\section*{Harmonic distortion of an abrupt-junction phase shifter}

\textbf{Student:} I drive a depletion phase shifter with one frequency. Why should its optical phase contain any other?

\textbf{Lecturer:} Because the phase follows a square root of the voltage, and a square root of a shifted cosine is not itself a shifted cosine. To turn that into amplitudes we first fix the conventions. Count reverse bias as positive and write
\begin{equation}
V(t)=V_0+v\cos\theta,\qquad \theta=\Omega t,\qquad 0<v<V_0 .
\label{eq:drive}
\end{equation}
Here $v$ is the amplitude, half the peak-to-peak swing. The condition $v<V_0$ keeps the junction reverse biased throughout the cycle. The phase accumulated over a length $L$ at vacuum wavelength $\lambda$ is $\varphi=2\pi n_{\mathrm{eff}}L/\lambda$. It will be an even function of $\theta$, so it has a cosine series:
\begin{equation}
\varphi=\Phi_0+\sum_{n\ge1}\Phi_n\cos n\theta,\qquad
\mathrm{HD}_n=\frac{|\Phi_n|}{|\Phi_1|}.
\label{eq:hd}
\end{equation}
These are ratios of phase amplitudes. In decibels they become $20\log_{10}\mathrm{HD}_n$.

\textbf{Student:} You have already announced the square root. I want to see where it comes from.

\textbf{Lecturer:} From five premises.
\begin{enumerate}
\item The junction is abrupt at $x=0$. The donor density $N_D$ is uniform for $x>0$, the acceptor density $N_A$ is uniform for $x<0$, all dopants are ionised, and the permittivity $\varepsilon$ is the same on both sides.
\item The depletion approximation holds: no carriers between $-x_p$ and $x_n$, neutral material outside. The edges stay inside the uniformly doped regions.
\item The applied voltage falls across the junction, the edges follow it without delay, and the light meets a single voltage along the whole length $L$.
\item Electrons and holes lower the refractive index by $\alpha_eN_e+\alpha_hN_h$, with positive constants $\alpha_e$ and $\alpha_h$. Bias changes the index through these densities alone, and minority carriers are left out.
\item The effective index responds to first order, $\delta n_{\mathrm{eff}}=\int g(x)\,\delta n(x)\,dx$, where $g$ is the modal weight per unit length. In the strips swept by the moving edges, $g$ has one constant value $g_s$.
\end{enumerate}

\textbf{Student:} Start with the electrostatics, then. There are two edges and one voltage.

\textbf{Lecturer:} Neutrality of the whole junction supplies the second condition, $N_Ax_p=N_Dx_n$. With $W=x_p+x_n$ it gives
\begin{equation}
x_n=\frac{N_A}{N_A+N_D}W,\qquad x_p=\frac{N_D}{N_A+N_D}W .
\label{eq:edges}
\end{equation}
By Gauss's law the field magnitude on the donor side is $qN_D(x_n-x)/\varepsilon$. Its integral from $0$ to $x_n$ is $qN_Dx_n^2/(2\varepsilon)$. The acceptor side contributes $qN_Ax_p^2/(2\varepsilon)$ in the same way. The sum is the total potential drop, built-in potential plus reverse bias:
\begin{equation}
V_{\mathrm{bi}}+V=\frac{q}{2\varepsilon}\left(N_Dx_n^2+N_Ax_p^2\right)
=\frac{qN_r}{2\varepsilon}W^2,\qquad N_r=\frac{N_AN_D}{N_A+N_D}.
\label{eq:drop}
\end{equation}
The last form follows by inserting \eqref{eq:edges}. Solving for the positive width,
\begin{equation}
W(V)=\sqrt{\frac{2\varepsilon\,(V_{\mathrm{bi}}+V)}{qN_r}} .
\label{eq:width}
\end{equation}

\textbf{Student:} That is a width. The light does not measure widths. It has a mode profile, and electrons and holes act on it with different strengths.

\textbf{Lecturer:} Both objections are met by the premises. Take the undepleted junction as reference. Removing electrons raises the index by $\alpha_eN_D$ between $0$ and $x_n$, and removing holes raises it by $\alpha_hN_A$ between $-x_p$ and $0$. The part of these regions that stays depleted during the whole cycle gives a contribution independent of time. In the swept strips $g=g_s$ comes out of the integral. Hence
\begin{equation}
\delta n_{\mathrm{eff}}=C+g_s\left(\alpha_eN_Dx_n+\alpha_hN_Ax_p\right)
=C+g_s(\alpha_e+\alpha_h)N_rW,
\label{eq:neff}
\end{equation}
with $C$ independent of $V$. The second step uses $N_Dx_n=N_Ax_p=N_rW$: equal numbers of electrons and holes leave per unit junction area, so the two strengths simply add. Multiplying by $2\pi L/\lambda$ and inserting \eqref{eq:width},
\begin{equation}
\varphi(V)=\varphi_c+B\sqrt{V_{\mathrm{bi}}+V},\qquad
B=\frac{2\pi L}{\lambda}\,g_s(\alpha_e+\alpha_h)\sqrt{\frac{2\varepsilon N_r}{q}} .
\label{eq:phase}
\end{equation}
The constant $\varphi_c$ collects every part of the phase that does not vary with $V$.

\textbf{Student:} So the distortion depends on $B$, and I need all those material coefficients.

\textbf{Lecturer:} Put the drive in and look again. With
\begin{equation}
m=\frac{v}{V_{\mathrm{bi}}+V_0},\qquad \Phi_s=B\sqrt{V_{\mathrm{bi}}+V_0},
\label{eq:m}
\end{equation}
equation \eqref{eq:phase} becomes
\begin{equation}
\varphi=\varphi_c+\Phi_s\sqrt{1+m\cos\theta}.
\label{eq:root}
\end{equation}
The constant $\varphi_c$ enters $\Phi_0$ and no harmonic. The factor $\Phi_s$ multiplies every $\Phi_n$ and cancels from the ratios. At fixed $V_{\mathrm{bi}}$, $V_0$ and $v$, the distortion is therefore independent of $B$. It is a function of $m$.

\textbf{Student:} Now you will expand the root. What entitles you to do that for every instant of the cycle?

\textbf{Lecturer:} The built-in potential is positive and $v<V_0$, so $0<m<1$ and $|m\cos\theta|\le m<1$. The binomial series
\begin{equation}
\sqrt{1+m\cos\theta}=\sum_{k\ge0}s_k\,m^k\cos^k\theta,\qquad s_k=\binom{1/2}{k},
\label{eq:series}
\end{equation}
is bounded term by term by the convergent series $\sum|s_k|m^k$. It converges uniformly in $\theta$, and we may collect Fourier coefficients term by term. The first coefficients are
\begin{equation}
s_0=1,\quad s_1=\tfrac12,\quad s_2=-\tfrac18,\quad s_3=\tfrac1{16},\quad s_4=-\tfrac5{128},\quad s_5=\tfrac7{256}.
\label{eq:sk}
\end{equation}

\textbf{Student:} I would read off the second harmonic from the square and the third from the cube. But the fourth power contains a second harmonic too. Aren't you throwing it away?

\textbf{Lecturer:} We count it and then compare powers of $m$. Write the cosine as half the sum of $e^{i\theta}$ and $e^{-i\theta}$ and expand:
\begin{equation}
\cos^k\theta=\frac1{2^k}\sum_{j=0}^{k}\binom{k}{j}e^{i(k-2j)\theta}.
\label{eq:power}
\end{equation}
For $n\ge1$, the terms with $k-2j=\pm n$ combine into $\cos n\theta$. They exist when $k\ge n$ and $k-n$ is even, and their joint coefficient is $2^{1-k}\binom{k}{(k-n)/2}$. Therefore
\begin{equation}
a_n\equiv\frac{\Phi_n}{\Phi_s}
=\sum_{\substack{k\ge n\\ k-n\ \mathrm{even}}}
s_k\,m^k\,2^{1-k}\binom{k}{(k-n)/2}.
\label{eq:an}
\end{equation}
The lowest power of $m$ in $a_n$ is $m^n$, and the next is $m^{n+2}$. Your fourth-power term is present, two orders above the one from the square.

\textbf{Student:} Then write out the first three harmonics with that extra order, so that I can see what is dropped.

\textbf{Lecturer:} For $n=1$ we need $k=1,3$; for $n=2$, $k=2,4$; for $n=3$, $k=3,5$. The trigonometric coefficients are
\[
n=1:\ 1,\ \tfrac34;\qquad n=2:\ \tfrac12,\ \tfrac12;\qquad n=3:\ \tfrac14,\ \tfrac5{16}.
\]
Multiplying by the matching $s_k$,
\begin{align}
a_1&=\frac m2+\frac{3m^3}{64}+O(m^5),\label{eq:a1}\\
a_2&=-\frac{m^2}{16}-\frac{5m^4}{256}+O(m^6),\label{eq:a2}\\
a_3&=\frac{m^3}{64}+\frac{35m^5}{4096}+O(m^7).\label{eq:a3}
\end{align}

\textbf{Student:} The second harmonic is negative. An amplitude ratio should not be.

\textbf{Lecturer:} The sign records its timing. The quadratic term of the series is $-m^2\cos^2\theta/8=-m^2(1+\cos2\theta)/16$. It lowers the phase at both extremes of the voltage, as the downward curvature of a square root requires. The definition \eqref{eq:hd} takes magnitudes, so the sign leaves the ratio:
\begin{equation}
\boxed{\;\mathrm{HD}_2=\frac m8+O(m^3),\qquad
\mathrm{HD}_3=\frac{m^2}{32}+O(m^4),\qquad
m=\frac{v}{V_{\mathrm{bi}}+V_0}\;}
\label{eq:result}
\end{equation}
The factors are $(m^2/16)/(m/2)=m/8$ and $(m^3/64)/(m/2)=m^2/32$.

\textbf{Student:} You divided by $m/2$, yet \eqref{eq:a1} says the fundamental is larger than that. Does the cubic term spoil $\mathrm{HD}_3$? It is cubic, like the third harmonic itself.

\textbf{Lecturer:} It has the same order as $a_3$, but it sits beside $m/2$ in the denominator, where its relative size is $3m^2/32$. That tends to zero with $m$, so the leading ratio stands. Keep the correction and we get the next order. Factor out the leading terms:
\begin{align}
\mathrm{HD}_2&=\frac m8\,\frac{1+\frac{5}{16}m^2+O(m^4)}{1+\frac{3}{32}m^2+O(m^4)}
=\frac m8\left[1+\frac{7m^2}{32}+O(m^4)\right],\label{eq:hd2n}\\
\mathrm{HD}_3&=\frac{m^2}{32}\,\frac{1+\frac{35}{64}m^2+O(m^4)}{1+\frac{3}{32}m^2+O(m^4)}
=\frac{m^2}{32}\left[1+\frac{29m^2}{64}+O(m^4)\right].\label{eq:hd3n}
\end{align}
The brackets follow from $5/16-3/32=7/32$ and $35/64-3/32=29/64$. Both corrections are positive.

\textbf{Student:} Could I infer the third harmonic from a reading of the second?

\textbf{Lecturer:} Within these premises, yes. Eliminate $m$ from \eqref{eq:result}: $m=8\,\mathrm{HD}_2$ at leading order, hence
\begin{equation}
\mathrm{HD}_3=2\,\mathrm{HD}_2^{\,2}
\label{eq:link}
\end{equation}
at leading order.

\textbf{Student:} Then I just raise the bias and the distortion disappears at no cost.

\textbf{Lecturer:} There is a cost in signal. The leading fundamental is
\begin{equation}
\Phi_1=\frac{\Phi_sm}{2}=\frac{Bv}{2\sqrt{V_{\mathrm{bi}}+V_0}} .
\label{eq:signal}
\end{equation}
At fixed $v$, it falls as $(V_{\mathrm{bi}}+V_0)^{-1/2}$, while $\mathrm{HD}_2$ falls as the inverse first power and $\mathrm{HD}_3$ as the inverse square. If you restore the signal, $v$ must grow as $(V_{\mathrm{bi}}+V_0)^{1/2}$. Then $m$ falls as $(V_{\mathrm{bi}}+V_0)^{-1/2}$. At fixed signal, $\mathrm{HD}_2$ therefore falls as the inverse square root and $\mathrm{HD}_3$ as the inverse first power. The gain remains, but it is smaller than at fixed drive.

\textbf{Student:} Is there a check that avoids the series? I trust three widths more than an infinite sum.

\textbf{Lecturer:} Three widths suffice for an estimate. By \eqref{eq:neff}, the varying part of the phase is proportional to $W$, so $W$ has the same harmonic ratios. Let $W_+$, $W_0$ and $W_-$ be the widths at $\theta=0$, $\pi/2$ and $\pi$. In $W_++W_--2W_0$ the constant and the odd harmonics cancel, and the second harmonic enters with weight $1+1+2=4$. The fourth enters with weight $1+1-2=0$. In $W_+-W_-$ the even harmonics cancel, and the fundamental enters with weight $2$. So at leading order
\begin{equation}
\mathrm{HD}_2=\frac{|W_++W_--2W_0|}{2\,(W_+-W_-)} .
\label{eq:three}
\end{equation}

\textbf{Student:} Numbers, then. A germanium junction shifter at 2 V reverse bias, at 300 K, with a drive amplitude of 0.6 V.

\textbf{Lecturer:} We need a built-in potential. I take an assumed value of 0.4 V, and assumed dopings $N_A$ and $N_D$ of 10¹⁷ and 10¹⁷ per cubic centimetre. The resulting distortion belongs to this model junction.

\textbf{Student:} Could you have assumed any built-in potential you liked?

\textbf{Lecturer:} The gap sets a ceiling. Let the equilibrium Fermi level lie inside the same gap $E_g$ on both sides. Then
\[
qV_{\mathrm{bi}}=E_g-(E_c-E_F)_n-(E_F-E_v)_p<E_g,
\]
because both brackets are positive. The compiled gap of germanium is 0.66 eV at 300 K (Wing 2021), and the assumed potential satisfies the inequality. From \eqref{eq:m},
\[
m=\frac{v}{V_{\mathrm{bi}}+V_0}=\text{0.250}.
\]
The leading result \eqref{eq:result} gives
\[
\mathrm{HD}_2=\text{3.12}\,\%,\qquad
\mathrm{HD}_3=\text{0.195}\,\%,
\]
or −30.1 dB and −54.2 dB.

\textbf{Student:} And if I had left out the built-in potential?

\textbf{Lecturer:} You would have used $v/V_0$ in place of $m$ and obtained a second harmonic of 3.75 \%, too large by the factor $(V_{\mathrm{bi}}+V_0)/V_0=$ 1.20.

\textbf{Student:} Now the three widths.

\textbf{Lecturer:} With the compiled static dielectric constant 16.2 at 300 K (Ioffe Institute), equation \eqref{eq:width} gives

\begin{center}
\begin{tabular}{lcc}
Instant & Reverse bias (V) & Width (nm)\\
\hline
$\theta=0$ & 2.60 & 327.77\\
$\theta=\pi/2$ & 2 & 293.17\\
$\theta=\pi$ & 1.40 & 253.89
\end{tabular}
\end{center}

The width gains less on the upward swing than it loses on the downward one, which is the negative second harmonic in plain view. Equation \eqref{eq:three} turns the widths into $\mathrm{HD}_2=$ 3.16 \%.

\textbf{Student:} That is slightly above your leading value.

\textbf{Lecturer:} As the positive correction in \eqref{eq:hd2n} leads us to expect. Numerical Fourier integration of the full root \eqref{eq:root} gives 3.17 \% for the second harmonic and 0.201 \% for the third. Both lie above their leading values, and the next-order formulas \eqref{eq:hd2n} and \eqref{eq:hd3n} give 3.17 \% and 0.201 \%.

Compared with the leading results \eqref{eq:result}, the full root \eqref{eq:root} gives more distortion in both harmonics, and the gaps widen as the drive grows. The plot shows $\mathrm{HD}_2$ and $\mathrm{HD}_3$ both ways against the amplitude $v$, with the reverse bias held at $V_0=$ 2 V and the built-in potential at 0.4 V.

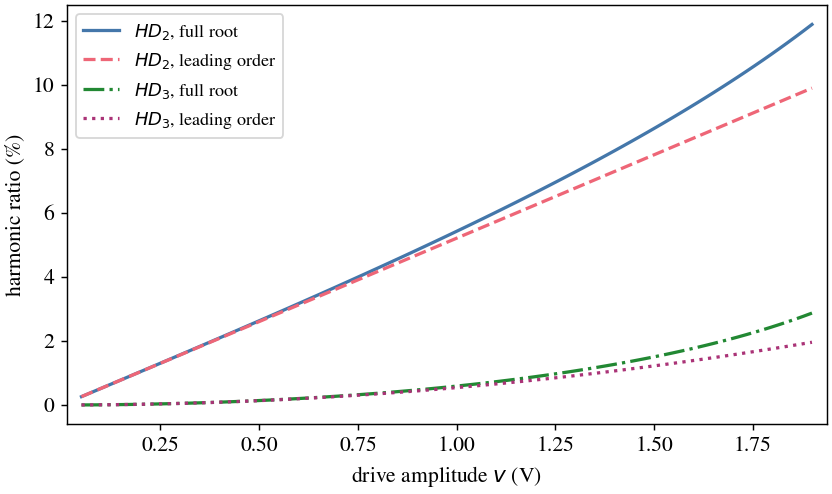

